# Galvanic current between alternating stripes under a deep acid

## The model and the claim

I model a display pattern of Mo lines alternating with indium tin oxide lines under acid. The electrochemical parameters are assumed, and so is the choice of Mo as the anode, so the numbers below belong to the model.

The lines are long, lie in the plane $y=0$, have equal width $a$ and touch along their borders. They are joined by a conductor without resistance. The electrolyte fills $y>0$ and has uniform conductivity $k$. Mo covers $0<x<a$, the oxide covers $-a<x<0$, and the pattern repeats with period $2a$.

Both materials have the same linear polarization resistance $R$, a resistance times an area. Their open-circuit potentials are $\bar E-\Delta E/2$ for Mo and $\bar E+\Delta E/2$ for the oxide, with $\Delta E>0$. I count current density $i$ as positive when it flows from the solid into the electrolyte. The quantity I want is $\bar\imath$, the mean of $i$ over a Mo stripe:

$$
\boxed{\;\bar\imath=\frac{2\,\Delta E}{\pi^2Rq}\left[\psi\!\left(\frac{1+q}{2}\right)-\psi\!\left(\frac12\right)\right],\qquad q=\frac{a}{\pi kR}\;}
$$

Here $\psi$ is the digamma function.

## The boundary-value problem

In the steady state, with no concentration gradients, the electrolyte potential $\phi$ obeys $\nabla^2\phi=0$, and $i=-k\,\partial_y\phi$ at $y=0$. I set $\phi\to0$ and $\nabla\phi\to0$ as $y\to\infty$.

The average of $\phi$ over a period in $x$ is linear in $y$. The far conditions make it zero at every height, so the net current per period is zero too. If $V$ is the common potential of the solids, linear polarization reads $i=(V-\phi-E_j)/R$, with $E_j$ the open-circuit potential of the local material. Averaging this over a period gives $V=\bar E$. With $\ell=kR$, the surface condition becomes

$$
\phi-\ell\,\partial_y\phi=\frac{\Delta E}{2}\,s(x),\qquad
s=\begin{cases}+1,&\text{Mo}\\-1,&\text{oxide.}\end{cases}
$$

I look for a bounded periodic solution whose gradient is square-integrable near the surface. It is unique. The difference $u$ of two solutions obeys $u=\ell\,\partial_yu$ at $y=0$, and Green's identity over one period gives

$$
\iint|\nabla u|^2\,dx\,dy=-\int u\,\partial_yu\,\big|_{y=0}\,dx=-\frac1\ell\int u^2\big|_{y=0}\,dx .
$$

The left side is not negative and the right side is not positive, so $u=0$.

## Route 1: sine series

The square wave is odd about each stripe border and even about each stripe centre. Its expansion therefore contains odd sine modes:

$$
s(x)=\frac4\pi\sum_{n=1,3,5,\dots}\frac1n\sin\frac{n\pi x}{a}.
$$

I write the potential in harmonic modes that decay into the electrolyte,

$$
\phi=\sum_{n\ \mathrm{odd}}b_n\,e^{-n\pi y/a}\sin\frac{n\pi x}{a}.
$$

Since $\pi\ell/a=1/q$, the surface condition acts on each mode separately:

$$
b_n\left(1+\frac nq\right)=\frac{2\Delta E}{\pi n}
\quad\Longrightarrow\quad
b_n=\frac{2\Delta E}{\pi}\,\frac{q}{n(n+q)} .
$$

The current density has mode amplitudes $k(n\pi/a)b_n=nb_n/(qR)$, hence

$$
i(x)=\frac{2\Delta E}{\pi R}\sum_{n\ \mathrm{odd}}\frac{1}{n+q}\sin\frac{n\pi x}{a}.
$$

The squares of these amplitudes have a finite sum, so the series converges in mean square and I may average it term by term. For odd $n$ the mean of $\sin(n\pi x/a)$ over $0<x<a$ is $2/(n\pi)$. This gives

$$
\bar\imath=\frac{4\Delta E}{\pi^2R}\sum_{n\ \mathrm{odd}}\frac{1}{n(n+q)} .
$$

With $n=2m+1$, partial fractions give

$$
\frac1{n(n+q)}=\frac1{2q}\left[\frac1{m+\frac12}-\frac1{m+\frac{1+q}2}\right].
$$

The digamma function satisfies, for positive $z$ and $v$,

$$
\psi(z)-\psi(v)=\sum_{m=0}^{\infty}\left[\frac1{m+v}-\frac1{m+z}\right].
$$

The sum over odd $n$ is therefore $[\psi(\frac{1+q}2)-\psi(\frac12)]/(2q)$. Multiplying by $4\Delta E/(\pi^2R)$ gives the boxed result.

## Route 2: a closed harmonic function and an integral along the depth

Now I avoid mode expansions. Let $\theta=\pi x/a$, $\eta=\pi y/a$ and $p=e^{-\eta+i\theta}$, where $i$ in this exponent is the imaginary unit. For $\eta>0$ we have $|p|<1$, and the imaginary part of the analytic function $\ln[(1+p)/(1-p)]$ is harmonic. Its value is

$$
\arg\left[1-|p|^2+2i\,\mathrm{Im}\,p\right]=\arctan\frac{\sin\theta}{\sinh\eta}.
$$

I define

$$
w(x,y)=\frac{\Delta E}{\pi}\arctan\frac{\sin\theta}{\sinh\eta}.
$$

This function is bounded, vanishes far away, and tends to $+\Delta E/2$ on Mo and $-\Delta E/2$ on the oxide. From it I build

$$
\phi(x,y)=\int_0^\infty e^{-t}\,w(x,y+\ell t)\,dt .
$$

A superposition of vertically shifted harmonic functions is harmonic. Since $\partial_tw(x,y+\ell t)=\ell\,\partial_yw$, integration by parts gives

$$
\ell\,\partial_y\phi=\int_0^\infty e^{-t}\,\partial_tw\,dt=-w+\phi .
$$

So $\phi-\ell\,\partial_y\phi=w$, which at $y=0$ is the required surface condition.

For the mean current I need the flux of $w$ at height $\eta$. The derivative is

$$
-\partial_\eta\arctan\frac{\sin\theta}{\sinh\eta}=\frac{\sin\theta\cosh\eta}{\sinh^2\eta+\sin^2\theta},
$$

which is positive above a Mo stripe. With $c=\cos\theta$,

$$
\int_0^\pi\frac{\sin\theta\cosh\eta}{\sinh^2\eta+\sin^2\theta}\,d\theta
=\int_{-1}^{1}\frac{\cosh\eta}{\cosh^2\eta-c^2}\,dc
=2\ln\coth\frac\eta2 .
$$

Positivity lets me exchange the integrals over $x$ and $t$. The height $y=\ell t$ corresponds to $\eta=t/q$, so

$$
\bar\imath=\frac{2k\,\Delta E}{\pi a}\int_0^\infty e^{-t}\ln\coth\frac{t}{2q}\,dt
=\frac{2\Delta E}{\pi^2R}\int_0^\infty e^{-q\eta}\ln\coth\frac\eta2\,d\eta .
$$

The second form uses $t=q\eta$ and $kq/a=1/(\pi R)$. I integrate by parts with $(1-e^{-q\eta})/q$ as the antiderivative of $e^{-q\eta}$. The boundary terms vanish at both ends, and $\frac{d}{d\eta}\ln\coth(\eta/2)=-1/\sinh\eta$. Then $s=2\eta$ leads to

$$
\int_0^\infty e^{-q\eta}\ln\coth\frac\eta2\,d\eta
=\frac1q\int_0^\infty\frac{1-e^{-q\eta}}{\sinh\eta}\,d\eta
=\frac1q\int_0^\infty\frac{e^{-s/2}-e^{-(1+q)s/2}}{1-e^{-s}}\,ds .
$$

Gauss's integral, valid for $z>0$, is

$$
\psi(z)=\int_0^\infty\left[\frac{e^{-s}}s-\frac{e^{-zs}}{1-e^{-s}}\right]ds .
$$

Taking the difference at $z=(1+q)/2$ and $z=1/2$ turns the last integral into $\psi(\frac{1+q}2)-\psi(\frac12)$. The boxed result follows again.

## Limits and a worked case

For $q\to0$, the bracket tends to $(q/2)\psi'(1/2)=\pi^2q/4$, so $\bar\imath\to\Delta E/(2R)$. The two interfaces then share $\Delta E$ equally and the electrolyte adds no resistance.

For $q\to\infty$, $\psi(z)\sim\ln z$ and $\psi(1/2)=-\gamma-2\ln2$, with $\gamma$ Euler's constant. Hence

$$
\bar\imath\sim\frac{2k\,\Delta E}{\pi a}\left[\ln(2q)+\gamma\right].
$$

In this limit $R$ survives inside the logarithm. The current per unit line length, $a\bar\imath$, grows logarithmically with width.

At a border $\phi=0$ by oddness, so the current density on the Mo side tends to $\Delta E/(2R)$. Inside the Mo stripe $w>0$ gives $\phi>0$, and the local current density is lower than at the border.

For the model I assume $\Delta E=$ 0.02 V, $R=$ 10 Ω cm² and $k=$ 0.1 S/m. The length $\ell=kR$ is 100 µm, and the border current density is 10 A/m². Three chosen line widths give:

| $a$ (µm) | $q$ | $\bar\imath$ (A/m²) | $\bar\imath$ divided by the border value |
|---:|---:|---:|---:|
| 20 | 0.0637 | 9.49 | 0.949 |
| 200 | 0.637 | 6.62 | 0.662 |
| 2000 | 6.37 | 1.99 | 0.199 |

The mean falls with width because every term $1/[n(n+q)]$ falls as $q$ grows.

On narrow stripes the mean current density levels off near $\Delta E/(2R)$, so the three curves lie far apart; on wide stripes they fall and draw together, because $R$ then survives only inside the logarithm. The curves show $\bar\imath$ against $a$ for $R=$ 1, 10 and 100 Ω cm², with $\Delta E=$ 0.02 V and $k=$ 0.1 S/m held fixed.

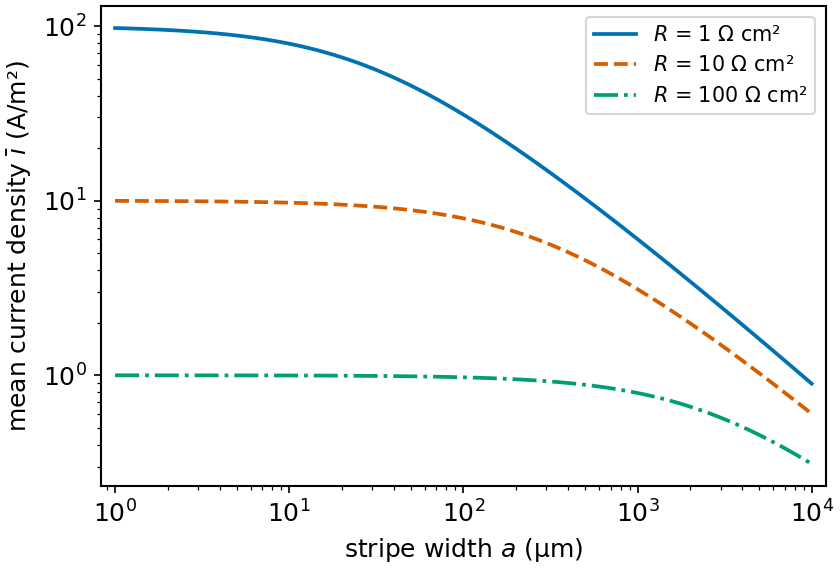

## What each route assumes

Both routes share the physical premises:

- a steady potential in a uniform electrolyte of unlimited depth, without concentration gradients;
- long, flat, touching stripes of equal width, joined without resistance;
- linear polarization with the same $R$ on both materials.

**Route 1** assumes that the surface data can be expanded in sines. Equal widths leave the odd modes, and uniform $R$ keeps the modes uncoupled. Averaging term by term rests on mean-square convergence, and the last step on the difference series of $\psi$.

**Route 2** assumes a closed harmonic function with the boundary values $\pm\Delta E/2$. Uniform $R$ makes $\ell$ a constant, so that one vertical integral solves the surface condition along the whole plane. Exchanging the integrals rests on the positive flux above Mo, and the last step on Gauss's integral. It uses neither orthogonality nor a mode sum.